# The zero-dimensional Ginzburg–Landau integral and its misuse at $\delta\approx k_BT_c$

## Statement

A grain of radius $R$ and volume $V$ has the density of states $\nu$ per spin and unit volume, the level spacing $\delta=1/(\nu V)$ and the mean-field transition temperature $T_c$. The radius is much smaller than the coherence length $\xi$. This enters as the premise that the order parameter, the pair potential $\Delta$, is uniform in space. The grain is held at fixed chemical potential, without magnetic field or charging energy. $Z$ is its partition function divided by that of the unpaired electrons, and $C$ is its heat capacity in excess of theirs. With $\zeta$ the Riemann zeta function, define

$$\epsilon=1-\frac{T_c}{T},\qquad \mathrm{Gi}_0=\left[\frac{7\zeta(3)\,\delta}{4\pi^2k_BT_c}\right]^{1/2},\qquad x=\frac{\epsilon}{\mathrm{Gi}_0},\qquad C_0=\frac{2k_B}{\mathrm{Gi}_0^2}. \tag{1}$$

**Leading order.** In the limit $\mathrm{Gi}_0\to0$ at fixed $x$,

$$Z\propto e^{x^2}\operatorname{erfc}x, \tag{2}$$

$$\langle|\Delta|^2\rangle=\frac{2\delta k_BT_c}{\mathrm{Gi}_0}\,m,\qquad C=C_0\,[1-2m(m+x)],\qquad m=\frac{e^{-x^2}}{\sqrt\pi\,\operatorname{erfc}x}-x. \tag{3}$$

Here $\langle|\Delta|^2\rangle$ is the mean square of the static component of $\Delta$. Both quantities are smooth through $T_c$. The heat capacity tends to $k_B/\epsilon^2$ for $x\gg1$ and to the mean-field jump $C_0$ for $x\ll-1$.

**First correction.** For equally spaced levels with weak BCS pairing,

$$\frac{C(T_c)}{C_0}=1-\frac2\pi-c\,\mathrm{Gi}_0+O(\mathrm{Gi}_0^2),\qquad c=\frac{2}{\sqrt\pi}-\frac{4\kappa}{\pi^{3/2}},\qquad \kappa=\frac{31\,\zeta(5)}{49\,\zeta(3)^2}, \tag{4}$$

with $\kappa$ = 0.454 and $c$ = 0.802. Equations (2) and (3) are the first term of an expansion in $\mathrm{Gi}_0$ and require $\delta\ll k_BT_c$.

**Model grains.** A tin grain of radius 50 nm is represented by a model metal with an assumed $T_c$ of 4 K and an assumed $\nu$ of 10 eV$^{-1}$ nm$^{-3}$. All numbers belong to this model and are not properties of tin. A second grain of the same metal, called the small grain, has $\delta=k_BT_c$ and hence a radius of 4.11 nm.

## The attempt (wrong)

The following attempt to find $C(T_c)$ for both grains is wrong.

**Line 1.** With $u=|\Delta|^2$, the Ginzburg–Landau (GL) free energy of a uniform order parameter is

$$F=\frac1\delta\left[\epsilon u+\frac{7\zeta(3)}{16\pi^2(k_BT_c)^2}\,u^2\right].$$

**Line 2.** Both grains are too small for $\Delta$ to vary in space. One complex number therefore describes each of them, and $Z\propto\int_0^\infty du\,e^{-F/k_BT_c}$ whatever the value of $\delta$.

**Line 3.** The substitution $u=2\delta k_BT_c\,s/\mathrm{Gi}_0$ turns $F/k_BT_c$ into $s^2+2xs$. Completing the square gives

$$J(x)=\int_0^\infty e^{-s^2-2xs}\,ds=\frac{\sqrt\pi}{2}\,e^{x^2}\operatorname{erfc}x. \tag{5}$$

Put $L=\ln J$. Then $\langle s\rangle=-L'/2=m$, and an integration by parts gives $\langle s^2\rangle=\tfrac12-xm$. Hence $L''=4(\langle s^2\rangle-\langle s\rangle^2)=2-4m(m+x)$.

**Line 4.** With $\beta=1/k_BT$, the heat capacity is $C=k_B\beta^2\,\partial_\beta^2\ln Z$. Since $\epsilon$ is linear in $\beta$, this is $C=k_B(T_c/T)^2L''/\mathrm{Gi}_0^2$. At $T_c$ one has $m=1/\sqrt\pi$, so that $L'(0)=-2/\sqrt\pi$ and $L''(0)=2-4/\pi$.

**Wrong answer.** The ratio $C(T_c)/C_0$ equals $1-2/\pi$ = 0.363 at every radius. The heat capacity is 6150 $k_B$ for the large grain and 3.41 $k_B$ for the small one, the second value being as reliable as the first.

## The symptom

Let $t=\ln(T/T_c)$. The GL free energy fixes its quadratic coefficient to first order in $t$ and leaves the second order open. The reduced temperatures $1-T_c/T$, $\ln(T/T_c)$ and $T/T_c-1$ are therefore equally admissible in Line 1. They have the form $t+at^2/2+\dots$ with $a=-1$, $0$ and $1$, and a prediction of the theory must not depend on $a$.

In terms of $t$ the heat capacity is $C=k_B(\partial_t+\partial_t^2)\ln Z$. At $t=0$ the derivatives of $x$ are $\partial_tx=1/\mathrm{Gi}_0$ and $\partial_t^2x=a/\mathrm{Gi}_0$. The same integral (5) then gives

$$\frac{C(T_c)}{C_0}=\frac{L''(0)+(1+a)\,\mathrm{Gi}_0\,L'(0)}{2}=1-\frac2\pi-\frac{(1+a)\,\mathrm{Gi}_0}{\sqrt\pi}. \tag{6}$$

| Reduced temperature | $C(T_c)/C_0$, large grain | $C(T_c)/C_0$, small grain |
|---|---|---|
| $1-T_c/T$ | 0.363 | 0.363 |
| $\ln(T/T_c)$ | 0.357 | 0.103 |
| $T/T_c-1$ | 0.351 | −0.158 |

For the large grain the three values span 3.4 % of the first. For the small grain they disagree on the sign. The attempt's answer for that grain is set by a choice that its own premises leave free.

## The faulty line

The fault is in Line 2, in the words "whatever the value of $\delta$". The condition $R\ll\xi$ removes the variation of $\Delta$ in space. It does not make $\Delta$ small, and it does not make $\Delta$ constant in imaginary time.

Line 1 is the beginning of a series in $\epsilon$ and $u/(\pi k_BT)^2$, as Step 2 below shows. The integral (5) varies over the range $|\epsilon|\sim\mathrm{Gi}_0$, and at $T_c$ it samples

$$\frac{\langle u\rangle}{(\pi k_BT_c)^2}=\frac{8\,\mathrm{Gi}_0}{7\zeta(3)\sqrt\pi}.$$

Both expansion parameters are thus of order $\mathrm{Gi}_0\propto R^{-3/2}$. Shrinking the grain strengthens the inequality $R\ll\xi$ while it enlarges the terms that Line 1 omits. At $\delta=k_BT_c$ the parameter $\mathrm{Gi}_0$ is 0.462.

## The mended derivation

### Step 1. The pairing model

Take spin-degenerate levels $\eta_j=(j+\tfrac12)\delta$, with integer $j$ and $|\eta_j|<W$, measured from the chemical potential. The Hamiltonian is

$$H=\sum_{j\sigma}\eta_j\,c_{j\sigma}^\dagger c_{j\sigma}-\frac g2\left(P^\dagger P+PP^\dagger\right),\qquad P=\sum_jc_{j\downarrow}c_{j\uparrow}. \tag{7}$$

The coupling $\lambda=g/\delta$ and the cutoff $W$ are the same for all radii. They define $T_c$ through

$$\frac1\lambda=\int_{-W}^{W}\frac{\tanh(\eta/2k_BT_c)}{2\eta}\,d\eta .$$

Weak pairing means $W\gg k_BT_c$, and terms that vanish with $k_BT_c/W$ are dropped.

The Hubbard–Stratonovich transformation writes $Z$ as an integral of $e^{-S}$ over a field $\Delta(\tau)=\sum_n\Delta_ne^{-i\Omega_n\tau}$, with $0<\tau<\beta$ and $\Omega_n=2\pi nk_BT$. Line 2 kept $\Delta_0$ and discarded every component with $n\ne0$. Steps 2 and 3 treat the two parts in turn.

### Step 2. The static component

For a constant field put $u=|\Delta_0|^2$ and $E_j=(\eta_j^2+u)^{1/2}$. Each level contributes a factor proportional to $\cosh^2(\beta E_j/2)$, so

$$S_0=\frac{\beta u}{g}-2\sum_j\ln\frac{\cosh(\beta E_j/2)}{\cosh(\beta\eta_j/2)}=\frac{\beta u}{g}-2\sum_{\omega>0}\sum_j\ln\frac{\omega^2+u+\eta_j^2}{\omega^2+\eta_j^2}.$$

The second form uses the product formula for the hyperbolic cosine, with $\omega$ running over the odd multiples of $\pi k_BT$. For an unbounded ladder the same formula gives the level sum,

$$\sum_j\ln\frac{\omega^2+u+\eta_j^2}{\omega^2+\eta_j^2}=2\ln\frac{\cosh(\pi\sqrt{\omega^2+u}/\delta)}{\cosh(\pi\omega/\delta)}.$$

This equals its continuum value $2\pi(\sqrt{\omega^2+u}-\omega)/\delta$ up to terms of order $e^{-2\pi^2k_BT/\delta}$. The exponential lies beyond every power of $\mathrm{Gi}_0$ and is 2.7 × 10⁻⁹ for the small grain at $T_c$, so level sums are replaced by integrals from here on.

The term linear in $u$ is the one that depends on the cutoff. Combining it with $\beta u/g$ through the definition of $T_c$ gives

$$S_0=\frac\beta\delta\left\{tu+2\pi k_BT\sum_{\omega>0}\left[\frac u\omega-2\left(\sqrt{\omega^2+u}-\omega\right)\right]\right\}.$$

For $u<(\pi k_BT)^2$ the square roots can be expanded. The sums over odd integers $k$ are $\sum k^{-3}=7\zeta(3)/8$ and $\sum k^{-5}=31\zeta(5)/32$, so

$$S_0=\frac\beta\delta\left[tu+\frac{7\zeta(3)\,u^2}{16\pi^2(k_BT)^2}-\frac{31\zeta(5)\,u^3}{128\pi^4(k_BT)^4}+\dots\right].$$

Now put $G=\mathrm{Gi}_0\,e^{-t/2}$ and $u=2\delta k_BT\,s/G$. Then

$$S_0=2\tilde xs+s^2-\kappa Gs^3+O(G^2s^4),\qquad \tilde x=\frac{t\,e^{t/2}}{\mathrm{Gi}_0}. \tag{8}$$

Because $te^{t/2}=t+t^2/2+\dots$, the model settles the choice left open in (6) as $a=1$. It also adds the term in $s^3$, which is of the same order in $\mathrm{Gi}_0$.

### Step 3. The components with $n\ne0$

Choose $\Delta_0$ real and expand $S$ to second order in the remaining field. Its real part is the amplitude mode and its imaginary part is the phase mode. In each level they connect the two pair states, which are split by $2E$ and whose populations differ by $\tanh(\beta E/2)$. The squared matrix elements are $\eta^2/E^2$ for the amplitude mode and $1$ for the phase mode. The term that mixes the two modes is odd in $\eta$ and sums to zero.

Second-order perturbation theory then gives the stiffnesses, in units of $\beta/\delta$,

$$A_n^{\rm am}=\frac1\lambda-\int d\eta\,\frac{2\eta^2}{E}\,h(E),\qquad A_n^{\rm ph}=\frac1\lambda-\int d\eta\;2E\,h(E),\qquad h(E)=\frac{\tanh(\beta E/2)}{4E^2+\Omega_n^2}.$$

The Gaussian integrals multiply the static weight by $\prod_{n>0}(\lambda^2A_n^{\rm am}A_n^{\rm ph})^{-1}$. At $u=0$ both stiffnesses equal

$$A_n=t+\psi\!\left(\tfrac12+\tfrac{|n|}2\right)-\psi\!\left(\tfrac12\right),$$

where $\psi$ is the digamma function. They are positive at $T_c$, the smallest being $A_1=2\ln2$.

A term linear in $u$ in the logarithm of the product would shift $T_c$ and enter (4) at first order. It is proportional to the derivative of $A_n^{\rm am}+A_n^{\rm ph}$. The combination $(\eta^2+E^2)/E=2E-u/E$ has zero derivative with respect to $u$ at $u=0$, which leaves

$$\partial_u\left(A_n^{\rm am}+A_n^{\rm ph}\right)\Big|_{u=0}=-2\int_{-W}^{W}h'(|\eta|)\,d\eta=-4\,[h(W)-h(0)].$$

Here $h(0)=0$ because $\Omega_n\neq0$. The sum of $h(W)$ over $n$ is of order $1/(Wk_BT)$ and is dropped with the other cutoff terms. The linear term therefore vanishes, and the dependence on $u$ starts at $u^2/(k_BT)^4\sim G^2s^2$.

The value of the product at $u=0$ does not contain $\delta$, so it adds to $C$ an amount independent of the radius. Since $S$ is proportional to $1/\delta$, terms beyond the Gaussian order carry a further factor $\delta/k_BT\sim G^2$. Relative to $C_0$, the components with $n\ne0$ thus enter at order $\mathrm{Gi}_0^2$.

Their Gaussian mean square is $\langle|\Delta_n|^2\rangle=\delta k_BT/A_n$. Comparison with (3) at $T_c$ gives, to leading order,

$$\frac{\langle|\Delta_1|^2\rangle+\langle|\Delta_{-1}|^2\rangle}{\langle|\Delta_0|^2\rangle}=\frac{\sqrt\pi\,\mathrm{Gi}_0}{2\ln2}. \tag{9}$$

The dominance of the static component thus also rests on $\mathrm{Gi}_0\ll1$.

### Step 4. Collecting the orders

The static measure is $(\beta/g)\,du=2\,ds/(\lambda G)$. Its prefactor is proportional to $T^{1/2}$ and adds $k_B/2$ to $C$, again independent of the radius. Apart from such terms, expanding $e^{-S_0}$ with (8) gives

$$\ln Z=L(\tilde x)+\kappa G\,M(\tilde x)+O(G^2),\qquad M=\langle s^3\rangle, \tag{10}$$

with averages taken in the weight of (5).

As $\mathrm{Gi}_0\to0$ at fixed $x$, the variable $\tilde x$ tends to $x$ and the second term vanishes. The algebra of Lines 3 and 4 then proves (2) and (3). The function $J$ is entire and positive on the real axis, so all derivatives of $L$ are smooth at $x=0$. For $x\gg1$ the linear term in the exponent dominates, so $J\to1/(2x)$, $L''\to1/x^2$ and $C\to k_B/\epsilon^2$. For $x\ll-1$ the Gaussian peak lies inside the range of integration, so $J\to\sqrt\pi\,e^{x^2}$, $L''\to2$ and $C\to C_0$. The exponent $x^2$ is the value at the minimum of $F$, which identifies $C_0$ as the mean-field jump.

For the first correction, use the moments $\langle s^k\rangle=\Gamma\!\left(\tfrac{k+1}2\right)/\sqrt\pi$ at $x=0$. They give

$$M''(0)=4\left[\langle s^5\rangle-2\langle s\rangle\langle s^4\rangle-\langle s^2\rangle\langle s^3\rangle+2\langle s\rangle^2\langle s^3\rangle\right]=\frac{8}{\pi^{3/2}}.$$

Applying $\partial_t+\partial_t^2$ to (10) at $t=0$ yields

$$\frac{C(T_c)}{k_B}=\frac{L''(0)}{\mathrm{Gi}_0^2}+\frac{2L'(0)+\kappa M''(0)}{\mathrm{Gi}_0}+O(1),$$

and division by $2/\mathrm{Gi}_0^2$ proves (4). Since $c\neq0$, the ratio $C(T_c)/C_0$ depends on the radius, which refutes the attempt's answer.

The cubic term also shifts $\langle s\rangle$ by $\kappa G(\langle s^4\rangle-\langle s\rangle\langle s^3\rangle)$. At $T_c$, therefore,

$$\langle|\Delta|^2\rangle=\frac{2\delta k_BT_c}{\sqrt\pi\,\mathrm{Gi}_0}\left[1+\kappa\sqrt\pi\left(\frac34-\frac1\pi\right)\mathrm{Gi}_0+O(\mathrm{Gi}_0^2)\right]. \tag{11}$$

## Size of the error

By (4), the first correction lowers $C(T_c)$ by the fraction $c\,\mathrm{Gi}_0/(1-2/\pi)$ of the attempt's value. The table evaluates (4), (9) and (11) for the two model grains.

| Quantity at $T_c$ | Large grain | Small grain |
|---|---|---|
| $R$ in nm | 50 | 4.11 |
| $\delta/k_BT_c$ | 5.54 × 10⁻⁴ | 1 |
| $\mathrm{Gi}_0$ | 0.0109 | 0.462 |
| $C/k_B$ from the attempt | 6150 | 3.41 |
| First-order decrease of $C/k_B$ | 148 | 3.48 |
| The same, in % of the attempt's value | 2.40 | 102 |
| First-order increase of the static mean square, in % | 0.378 | 16.0 |
| Weight of the components $n=\pm1$, equation (9) | 0.0139 | 0.590 |

For the grain of radius 50 nm, the attempt's heat capacity at $T_c$ is too high by 2.4 % of its value to first order, and the mended ratio $C(T_c)/C_0$ is 0.355 in place of 0.363. The fractional correction grows as $R^{-3/2}$ and reaches one tenth at a radius of 19 nm.

At $\delta=k_BT_c$ the first correction exceeds the term that it corrects. Neither the attempt's 3.41 $k_B$ nor the truncated series (4) is then a value for the heat capacity.

Step 4 gave the first-order ratio (4), which is plotted against the radius at fixed $T_c$ = 4 K and $\nu$ = 10 eV$^{-1}$ nm$^{-3}$, together with the attempt's constant and the two other choices of reduced temperature in (6). All curves approach $1-2/\pi$ for large grains and fan out as $R^{-3/2}$ when the grain shrinks. The truncated series (4) lies one tenth below the attempt's value at 19 nm and passes through zero near the small grain's radius of 4.11 nm, where the expansion has failed.

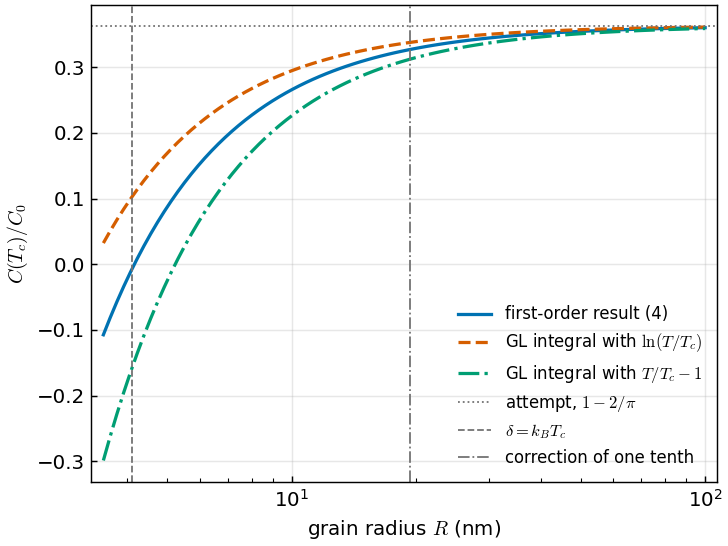

